# Oxide field at the centre of the JFET region, from the SiC surface field

## What I want and how I count signs

I take a planar SiC MOSFET in the blocking state, with its drain at 1200 V and with gate, source and p-body at zero potential. I want the field in the gate oxide above the centre of the JFET region, given the field in the SiC just below it.

The $x$ axis runs from the SiC towards the gate. The SiC fills $x<0$, the oxide fills $0<x<t$, and the gate is the plane $x=t$. The $y$ axis runs across the JFET region, whose centre is $y=0$ and whose edges are $y=\pm w/2$. The device is uniform along the third direction.

A field component is positive when it points from the SiC towards the gate. In blocking, the drain is positive with respect to the gate, so a field line that runs from the drain side to the gate counts as positive. I write

- $E_s$ for $E_x$ at $x=0^-$, $y=0$, the surface field in the SiC;
- $E_{ox}$ for $E_x$ at $x=0^+$, $y=0$, the oxide field at the interface;
- $Q_{it}$ for the net charge per area in the interface plane, with its sign, whatever its microscopic origin;
- $\varepsilon_s$ and $\varepsilon_{ox}$ for the absolute permittivities, and $r=\varepsilon_s/\varepsilon_{ox}$.

My premises for the main result are:

1. The fields are static, and both materials are linear with scalar permittivities, so $\mathbf D=\varepsilon\mathbf E$ in each.
2. Volume charge densities are finite on both sides. Charge concentrated at the interface is counted in $Q_{it}$.
3. Geometry, doping, interface charge and bias are mirror symmetric about $y=0$.

## The field at the centre is normal to the interface

By premise 3 the potential obeys $\phi(x,-y)=\phi(x,y)$. Its derivative with respect to $y$ is therefore odd in $y$. Inside each material this derivative is continuous, so it vanishes on the centre line:

$$E_y(x,0)=-\left.\frac{\partial\phi}{\partial y}\right|_{y=0}=0 .$$

Uniformity along the third direction removes the remaining tangential component. At the centre, then, $E_s$ and $E_{ox}$ are the complete fields, not just their normal parts.

## Gauss's law across the interface

I place a flat box around the point $x=0$, $y=0$. Its faces have area $A$ and lie at $x=-h$ and $x=+h$. Gauss's law equates the outward flux of $\mathbf D$ to the enclosed charge, where polarisation charge is already contained in $\mathbf D$.

The outward normal of the upper face points along $+x$, and that of the lower face along $-x$. With bars for averages over a face,

$$A\,\bar D_x(+h)-A\,\bar D_x(-h)+\Phi_{side}=A\,\bar Q_{it}+q_{vol}.$$

The side walls have an area proportional to $h$. Near the centre the field is bounded, so $\Phi_{side}\to0$ as $h\to0$. The volume charge $q_{vol}$ is a finite density times a volume proportional to $h$, so it vanishes too. The interface charge stays inside the box however thin it becomes. I divide by $A$ and then shrink the faces to the point:

$$D_x(0^+)-D_x(0^-)=Q_{it}.$$

Premise 1 turns this into

$$\boxed{\;\varepsilon_{ox}E_{ox}=\varepsilon_sE_s+Q_{it}\;}\tag{1}$$

or, solved for the oxide field,

$$E_{ox}=r\,E_s+\frac{Q_{it}}{\varepsilon_{ox}}.\tag{2}$$

For an uncharged interface this is $E_{ox}=rE_s$. Positive interface charge raises the oxide field at given $E_s>0$, and negative charge lowers it. The oxide field passes through zero at $Q_{it}=-\varepsilon_sE_s$.

Neither the doping nor the gate voltage appears in (1). At given $Q_{it}$ they act on the oxide field through $E_s$.

## A check of the sign by a second route

I want the sign of $Q_{it}$ confirmed without a box and its normals. Poisson's equation is the stationarity condition of

$$\mathcal F[\phi]=\int\left(\frac{\varepsilon}{2}|\nabla\phi|^2-\rho\phi\right)dV$$

at fixed electrode potentials. I apply it to a plane stack: an oxide of thickness $t$ with its gate at zero, and a charge-free SiC slab of thickness $d$ whose far side is at $V$. The potential is linear in each layer, so the interface potential $p$ is the one unknown. Per area,

$$\mathcal F(p)=\frac{\varepsilon_{ox}p^2}{2t}+\frac{\varepsilon_s(V-p)^2}{2d}-Q_{it}\,p .$$

Setting the derivative to zero gives

$$\varepsilon_{ox}\frac pt-\varepsilon_s\frac{V-p}{d}-Q_{it}=0 .$$

Here $p/t$ is the oxide field towards the gate and $(V-p)/d$ is the SiC field towards the gate. This is (1), with the same sign of the charge.

## Why the factor belongs to the normal component

Away from the centre the SiC field may have a tangential part. Since $\nabla\times\mathbf E=0$, that part is continuous across the interface. Let the SiC field have magnitude $|\mathbf E_s|$ and make an angle $\theta$ with the normal. For $Q_{it}=0$ the normal part is multiplied by $r$ and the tangential part by 1, so

$$\frac{|\mathbf E_{ox}|^2}{|\mathbf E_s|^2}=r^2\cos^2\theta+\sin^2\theta=r^2-(r^2-1)\sin^2\theta .$$

For $r>1$ the magnification is greatest at $\theta=0$, which is the situation at the centre. An oblique field is magnified by less than $r$.

## From the interface field to the oxide voltage

Equation (1) gives the field at the lower face of the oxide. To find the voltage across the oxide I need the field through its thickness. The lateral variation matters here: $E_y$ vanishes on the centre line, but $\partial E_y/\partial y$ need not.

For this step I add a model:

4. The oxide contains no volume charge.
5. The potential vanishes on the planes $y=\pm w/2$, which stand for the edges of the p-bodies, and at the interface it is $\phi(0,y)=\phi_s\cos ky$ with $k=\pi/w$.

In the oxide I then need a solution of Laplace's equation that is zero at the gate and on the side planes and equals $\phi_s\cos ky$ at $x=0$. The function

$$\phi(x,y)=\phi_s\,\frac{\sinh k(t-x)}{\sinh kt}\,\cos ky$$

does all of this: its second derivatives are $+k^2\phi$ in $x$ and $-k^2\phi$ in $y$. The solution with prescribed boundary values is unique, so this is the one. Its field on the centre line is

$$E_x(x,0)=k\phi_s\frac{\cosh k(t-x)}{\sinh kt}=E_{ox}\,\frac{\cosh k(t-x)}{\cosh kt},\qquad E_{ox}=\frac{k\phi_s}{\tanh kt}.$$

For positive $E_{ox}$ the field falls from the interface to the gate, by the factor $1/\cosh kt$. The interface value from (1) is therefore the largest field on the centre line within the oxide. The oxide voltage is

$$\phi_s=\int_0^tE_x(x,0)\,dx=E_{ox}\,\frac{\tanh kt}{k}.\tag{3}$$

As $kt\to0$ this becomes $E_{ox}t$. With the drain potential $V_D$ and the contact potential difference between gate and SiC set to zero in the model, the SiC carries the remaining voltage $V_D-\phi_s$ along the centre line.

## Interface charge also changes the surface field

Equation (2) contains the surface field that is present together with the charge. If I know the surface field $E_{s0}$ of the uncharged device and add charge at fixed terminal voltages, I may not insert $E_{s0}$ unchanged. The added charge sends part of its flux into the SiC.

To find this part I use the same side planes and add two premises:

6. The added charge is $Q_{it}(y)=Q_0\cos ky$, with its peak value $Q_0$ at the centre. The space charge in the SiC stays as it was.
7. For the change of the potential, the side planes at zero potential continue to $x\to-\infty$, and the change vanishes there.

Since the space charge and the electrode potentials are unchanged, the difference $\delta\phi$ between the charged and the uncharged state obeys Laplace's equation in both materials and is zero on all electrodes. It is continuous at $x=0$. With an amplitude $u$ to be found,

$$\delta\phi=u\cos ky\times\begin{cases}\dfrac{\sinh k(t-x)}{\sinh kt}, & 0<x<t,\\ e^{kx}, & x<0.\end{cases}$$

The changes of the two fields at the centre are

$$\delta E_{ox}=\frac{ku}{\tanh kt},\qquad \delta E_s=-ku .$$

The minus sign says that positive charge drives field lines away from the interface on both sides, and on the SiC side this direction counts as negative. Equation (1) holds in both states, so its difference holds as well:

$$\varepsilon_{ox}\,\delta E_{ox}-\varepsilon_s\,\delta E_s=Q_0 .$$

I insert the two changes and solve for $u$:

$$u=\frac{Q_0}{k\left(\varepsilon_{ox}/\tanh kt+\varepsilon_s\right)} .$$

This gives

$$\delta E_{ox}=\frac{Q_0}{\varepsilon_{ox}}\,\frac{1}{1+r\tanh kt},\qquad \delta E_s=-\tanh(kt)\,\delta E_{ox}.\tag{4}$$

There are thus two different sensitivities. At fixed surface field the oxide field changes by $Q_0/\varepsilon_{ox}$. At fixed terminal voltages it changes by this amount divided by $1+r\tanh kt$.

## Surface field allowed by an oxide limit

If a design permits an oxide field up to $E_{lim}$, I solve (1) for the surface field:

$$E_s\le\frac{\varepsilon_{ox}E_{lim}-Q_{it}}{\varepsilon_s}.\tag{5}$$

Here $E_s$ is the surface field of the charged device. If I start from the uncharged device, the condition $rE_{s0}+\delta E_{ox}\le E_{lim}$ gives instead

$$E_{s0}\le\frac{E_{lim}-\delta E_{ox}}{r}.\tag{6}$$

## Numbers for a model device

The drain is at 1200 V. I assume the following for the model:

- relative permittivities of 9.7 for the SiC and 3.9 for the SiO₂ gate oxide;
- an oxide thickness of 50 nm and a JFET width of 2000 nm;
- an uncharged-device surface field $E_{s0}$ of 1.2 × 10⁶ V/cm at the centre, at the stated drain voltage;
- a peak interface charge of $\pm q$ times 10¹² cm⁻², with $q$ the elementary charge;
- a design limit $E_{lim}$ of 4 × 10⁶ V/cm.

**Uncharged interface.** The permittivity ratio is $r=$ 2.49. The oxide field is $rE_{s0}=$ 2.98 × 10⁶ V/cm.

**Charged interface.** At fixed surface field the charge would change the oxide field by 4.64 × 10⁵ V/cm. With $\tanh kt=$ 0.0784, the divisor $1+r\tanh kt$ is 1.19. At fixed terminal voltages the change is therefore 3.88 × 10⁵ V/cm for positive charge, while the surface field changes by −3.04 × 10⁴ V/cm. Equation (4) is linear in $Q_0$, so negative charge reverses both changes.

With the oxide voltages from (3), the three cases are:

| Interface charge | $E_s$ (V/cm) | $E_{ox}$ (V/cm) | $\phi_s$ (V) |
|---|---|---|---|
| positive | 1.17 × 10⁶ | 3.37 × 10⁶ | 16.8 |
| none | 1.2 × 10⁶ | 2.98 × 10⁶ | 14.9 |
| negative | 1.23 × 10⁶ | 2.60 × 10⁶ | 13.0 |

Each row satisfies (1) with its own $E_s$. Had I combined the uncharged surface field with the full term $Q_0/\varepsilon_{ox}$, I would have found 3.45 × 10⁶ V/cm for positive charge, which is too high for this model at fixed terminal voltages.

The peak interface charge $Q_0$ is varied in the plot of the oxide field at the centre, with the permittivities of the model device, $E_{s0}=$ 1.2 × 10⁶ V/cm, $t=$ 50 nm and $w=$ 2000 nm held fixed. The two lines cross at $Q_0=0$, and the one for fixed terminal voltages is less steep. It therefore reaches $E_{lim}$ at a larger positive charge than the line that keeps the surface field at $E_{s0}$.

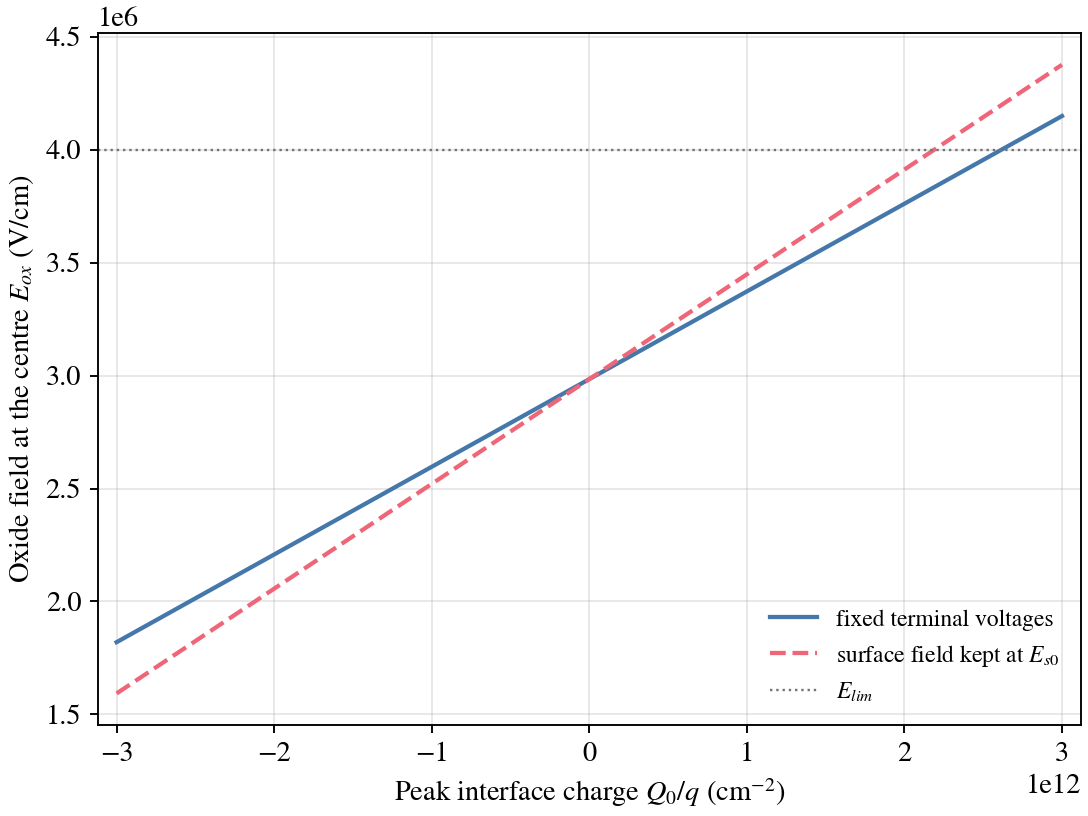

**Voltage balance.** For positive charge the oxide takes 16.8 V, and 1183 V remain across the SiC on the centre line. Between the interface and the gate the oxide field falls by 0.308 percent.

**Limit.** With positive charge, (5) allows a surface field of 1.42 × 10⁶ V/cm in the charged device. Expressed through the uncharged device, (6) allows 1.45 × 10⁶ V/cm. The model device meets the limit in all three cases. Its highest oxide field, 3.37 × 10⁶ V/cm, occurs with positive interface charge.